# How much exposure coats a deep hole?

A precursor pulse must cover the wall of a narrow cylindrical hole with one saturated layer. The molecules enter at the mouth, wander down past wall that is already covered, and adsorb where bare wall begins. The aim is the exposure this takes as a function of the hole's aspect ratio. At each **Predict** prompt, cover the text below it and write down your own next step first.

## 1. Conventions and premises

The hole has diameter $d$, depth $L$ and aspect ratio $A=L/d$. The coordinate $z$ runs from the mouth ($z=0$) down to the floor ($z=L$).

The **mouth flux** $\Phi$ is the number of precursor molecules that strike the mouth plane from outside, per area and time. It is a one-way flux: molecules that come back out are not subtracted. It is constant during the pulse. The **exposure** after time $t$ is $X=\Phi t$, a number per area.

The premises are:

1. **Free-molecular flight.** Molecules fly straight from wall to wall without meeting each other. Temperature is uniform.
2. **Diffuse re-emission.** A saturated wall element sends back every molecule that arrives, without delay and with the cosine law. Molecules also enter the mouth with the cosine law.
3. **Sharp front.** At time $t$ the wall is saturated for $0<z<s(t)$, with $K$ adsorbed molecules per area, and bare for $z>s(t)$. Each molecule that crosses the plane $z=s$ adsorbs in the bare ring next to it. The layer does not change $d$.
4. **Quasi-steady flow.** The gas stored in the hole is neglected against the adsorbed amount, so the same net flow $Q$ (molecules per time) passes every plane between mouth and front.
5. **Deep hole.** Results are taken to leading order in $d/s$. To this order the wall flux joins the value $\Phi$ at the mouth and the value $0$ at the front.

Let $q(z)$ be the flux that strikes the saturated wall at depth $z$. By premise 2 it is also the flux that this wall emits.

## 2. From a flux gradient to a net flow

**Predict.** If $q$ were the same at all depths, what net flow would cross a plane inside the hole? What must $Q$ depend on instead?

Equal emission from above and below cancels, so $Q$ has to come from the gradient $q'=dq/dz$. The task is to find the factor.

Take an area element $dS$ of the cross-section at depth $z$. Let $\theta$ be the angle between a molecule's direction of flight and the $+z$ axis, and $\varphi$ its azimuth. A wall element $dS_w$ at distance $r$, emitting at angle $\alpha$ to its normal, sends into the solid angle subtended by $dS$ the number per time

$$
\frac{q}{\pi}\cos\alpha\, dS_w\,\frac{dS\,|\cos\theta|}{r^2}
=\frac{q}{\pi}\,|\cos\theta|\,d\Omega\,dS ,
\qquad d\Omega=\frac{\cos\alpha\,dS_w}{r^2}.
$$

Here $d\Omega$ is the solid angle of the wall element seen from $dS$. The distance has dropped out: what counts is the value of $q$ where the flight began.

**Predict.** A molecule crosses $dS$ at angle $\theta$. Traced backwards, its path covers a distance $\rho$ within the cross-section before it meets the wall. At what depth did it start?

It started at $z-\rho\cot\theta$. For $\theta<\pi/2$ this lies nearer the mouth, and for $\theta>\pi/2$ it lies deeper. Counting downward crossings as positive and upward ones as negative,

$$
Q=\int dS\int_0^{2\pi}d\varphi\int_0^{\pi}\sin\theta\,d\theta\;
\frac{\cos\theta}{\pi}\;q(z-\rho\cot\theta).
$$

Insert the linear form $q(z-\rho\cot\theta)=q(z)-q'\rho\cot\theta$. The first term gives zero because $\int_0^\pi\sin\theta\cos\theta\,d\theta=0$. In the second term $\sin\theta\cos\theta\cot\theta=\cos^2\theta$, and $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$. Hence

$$
Q=-\frac{q'}{2}\int_0^{2\pi}d\varphi\int\rho\,dS .
$$

Do the very long flights spoil the linear form? Flights that start more than an axial distance $h$ away make an angle of at most $\arctan(\rho/h)\le d/h$ with the axis. There are two such angular ranges, one for each direction, and each adds at most $d/h$ to the integral of $\cos^2\theta$. Their share of the total $\pi/2$ is at most $4d/(\pi h)$, which vanishes for $h/d\to\infty$.

**Predict.** For a fixed direction $\varphi$, how would you slice the disk to make $\int\rho\,dS$ easy?

Slice it into chords parallel to $\varphi$. A chord at distance $y$ from the centre has length $c(y)=2\sqrt{d^2/4-y^2}$. Along it $\rho$ runs from $0$ to $c$, which contributes $c^2/2$. So

$$
\int\rho\,dS=\int_{-d/2}^{d/2}\frac{c^2}{2}\,dy
=\int_{-d/2}^{d/2}2\left(\frac{d^2}{4}-y^2\right)dy=\frac{d^3}{3}.
$$

This is the same for every $\varphi$, so the azimuth integral multiplies it by $2\pi$:

$$
\boxed{\,Q=-\frac{\pi d^3}{3}\,\frac{dq}{dz}\,}
$$

To see this as a diffusion law, write $q=n\bar v/4$, with $n$ the gas density and $\bar v$ the mean speed. Dividing $Q$ by the cross-section $\pi d^2/4$ gives a net flux $-(d\bar v/3)\,dn/dz$. The free-molecular diffusivity of the cylinder is therefore $D=d\bar v/3$.

## 3. The flow that reaches the front

**Predict.** What shape does $q(z)$ have between mouth and front, and how does the flow change when the front moves twice as deep?

By premise 4, $Q$ does not depend on $z$, so $dq/dz$ is constant. With the end values of premise 5,

$$
q(z)=\Phi\left(1-\frac{z}{s}\right),\qquad
Q(s)=\frac{\pi d^3\Phi}{3s}.
$$

Twice the depth halves the flow.

Check that the end values fit this answer. The inflow through the mouth is $\Phi\,\pi d^2/4$, so the fraction of entering molecules that reaches the front is

$$
\frac{Q}{\Phi\,\pi d^2/4}=\frac{4d}{3s}.
$$

This fraction tends to zero for $s/d\to\infty$. At the mouth the outward flux then approaches the inward flux $\Phi$, which matches $q(0)=\Phi$. At the front the net flux per area is $4d\Phi/(3s)$, small compared with $\Phi$ in the same limit, which matches $q(s)=0$.

## 4. The front moves

**Predict.** The front advances by $ds$. How many molecules does that take? Decide whether the area is that of the cross-section or that of the wall.

It is the wall: a ring of area $\pi d\,ds$ takes $K\pi d\,ds$ molecules. They are delivered by the flow in time $dt$:

$$
K\pi d\,\frac{ds}{dt}=\frac{\pi d^3\Phi}{3s}
\quad\Longrightarrow\quad
\Phi\,dt=\frac{3K}{d^2}\,s\,ds .
$$

Integrate from $s=0$ at $t=0$:

$$
\Phi t=\frac{3K}{2}\,\frac{s^2}{d^2},
\qquad
s(t)=d\sqrt{\frac{2\Phi t}{3K}} .
$$

The front reaches the floor when $s=L$:

$$
\boxed{\,X=\Phi t\simeq\frac{3}{2}\,K A^2\qquad (A\to\infty)\,}
$$

One factor of $A$ comes from the wall area to be covered, and the other from the flow, which falls as the path lengthens.

The curve steepens as the hole gets deeper: doubling the aspect ratio quadruples the exposure. Plotted is the leading-order exposure for covering the wall, divided by $K$, against $A$; in this form neither $K$ nor $d$ needs a fixed value.

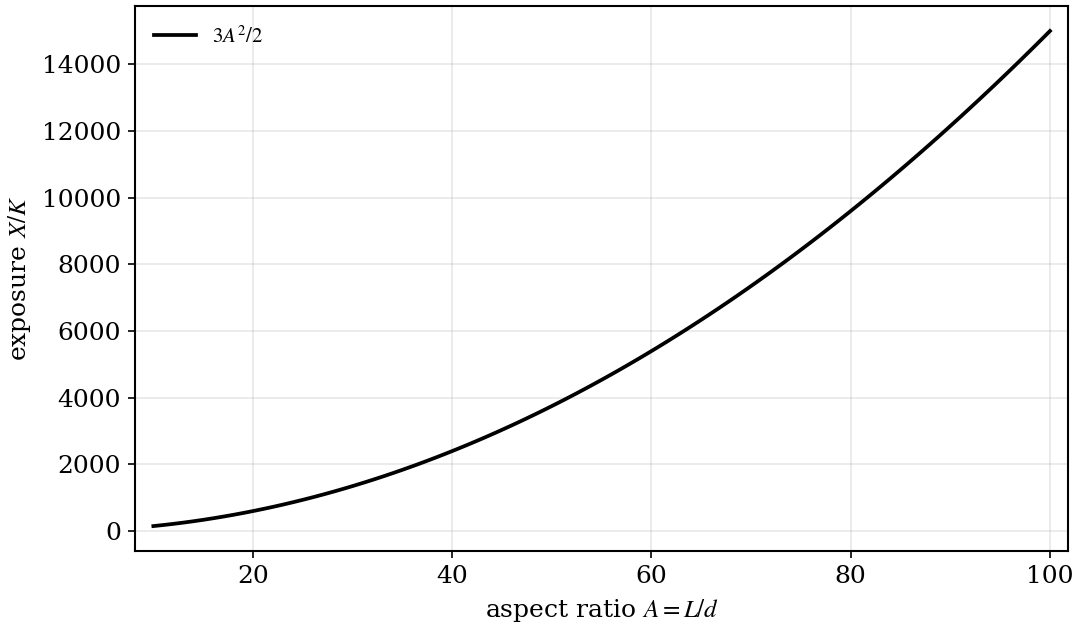

## 5. Does the start of the pulse matter?

The integration began at $s=0$, where the hole behind the front is not yet deep.

**Predict.** Can the wrong flow at small $s$ change the coefficient $3/2$?

Write $a=s/d$ and let the true cost of advancing the front be

$$
\frac{dX}{da}=3Ka\,[1+\varepsilon(a)],
$$

where $\varepsilon(a)\to0$ for $a\to\infty$ and $a\,\varepsilon(a)$ stays finite at small $a$. L'Hôpital's rule, applied to $X/A^2$, gives

$$
\lim_{A\to\infty}\frac{X(A)}{A^2}
=\lim_{A\to\infty}\frac{3K}{2}\,[1+\varepsilon(A)]=\frac{3K}{2}.
$$

The coefficient is unchanged.

The floor is a further area to cover. It takes $K\pi d^2/4$ molecules, delivered at the flow $Q(L)$, and so adds the exposure

$$
X_{\text{floor}}=\Phi\,\frac{K\pi d^2/4}{Q(L)}=\frac{3}{4}\,KA .
$$

Relative to the wall term this is half the inverse aspect ratio, which also vanishes for $A\to\infty$.

## 6. The same front in a discretised simulation

Suppose a feature-scale program divides the wall into $N$ rings of height $L/N$ and fills them one after another. While ring $i$ fills, the flow is frozen at its value for one chosen depth.

**Predict.** If that depth is the lower edge of the ring, is the computed exposure too large or too small?

The lower edge is deeper than the true front during filling, so the flow is underestimated and the exposure comes out too large. With $s_i=iL/N$,

$$
X_N=\sum_{i=1}^{N}\frac{3K}{d^2}\,\frac{iL}{N}\,\frac{L}{N}
=\frac{3}{2}KA^2\left(1+\frac1N\right).
$$

The error is of first order in the ring height. If the flow is evaluated at the ring's middle, $i$ is replaced by $i-1/2$, and the sum equals $3KA^2/2$ for every $N$. The reason is that the cost per depth is linear in $s$, and the midpoint rule integrates a linear function without error.

## 7. Illustration: a zirconium amide pulse

Consider the precursor half-cycle with tetrakis(dimethylamido)zirconium, of molecular mass 267.5 amu, in a cylinder of aspect ratio 80 and diameter 50 nm. The depth is 4000 nm. The gas at the mouth is pure precursor vapour at 10 Pa and 520 K. The saturation density is an assumed model parameter, $K=$ 2.5 nm⁻², so the results below belong to this model.

**Predict.** Which of the given data enter the exposure, and which enter the pulse time alone?

The exposure needs $K$ and $A$:

$$
X=\frac{3}{2}KA^2 .
$$

Its value is 2.40 × 10¹⁸ cm⁻². A flat surface that captures every arriving molecule until it is saturated needs the exposure $K$, so the hole needs 9600 times as much.

Pressure, temperature and mass enter through the mouth flux. For an ideal gas at rest with a Maxwell distribution of velocities,

$$
\Phi=\frac{P}{\sqrt{2\pi m k_BT}},\qquad t=\frac{X}{\Phi}.
$$

| Quantity | Value |
|---|---|
| mouth flux $\Phi$ | 7.06 × 10¹⁸ cm⁻² s⁻¹ |
| pulse time $t$ | 0.340 s |
| pressure exposure $Pt$ | 3.40 Pa s |
| floor term relative to wall term | 0.625 % |
| excess for 40 rings with lower-edge flow | 2.50 % |

Two premises can be checked with the same data. With an assumed hard-sphere collision diameter $\sigma=$ 1 nm, the mean free path $k_BT/(\sqrt{2}\,\pi\sigma^2 P)$ is 3230 hole diameters, which supports free-molecular flight. The gas stored behind the front, counted at the full mouth density $P/(k_BT)$, amounts to a fraction $Pd/(4Kk_BT)=$ 6.96 × 10⁻⁶ of the adsorbed molecules, which supports the quasi-steady flow.

In this model, the hole of aspect ratio 80 is coated down to its floor edge after a pulse of 0.340 s.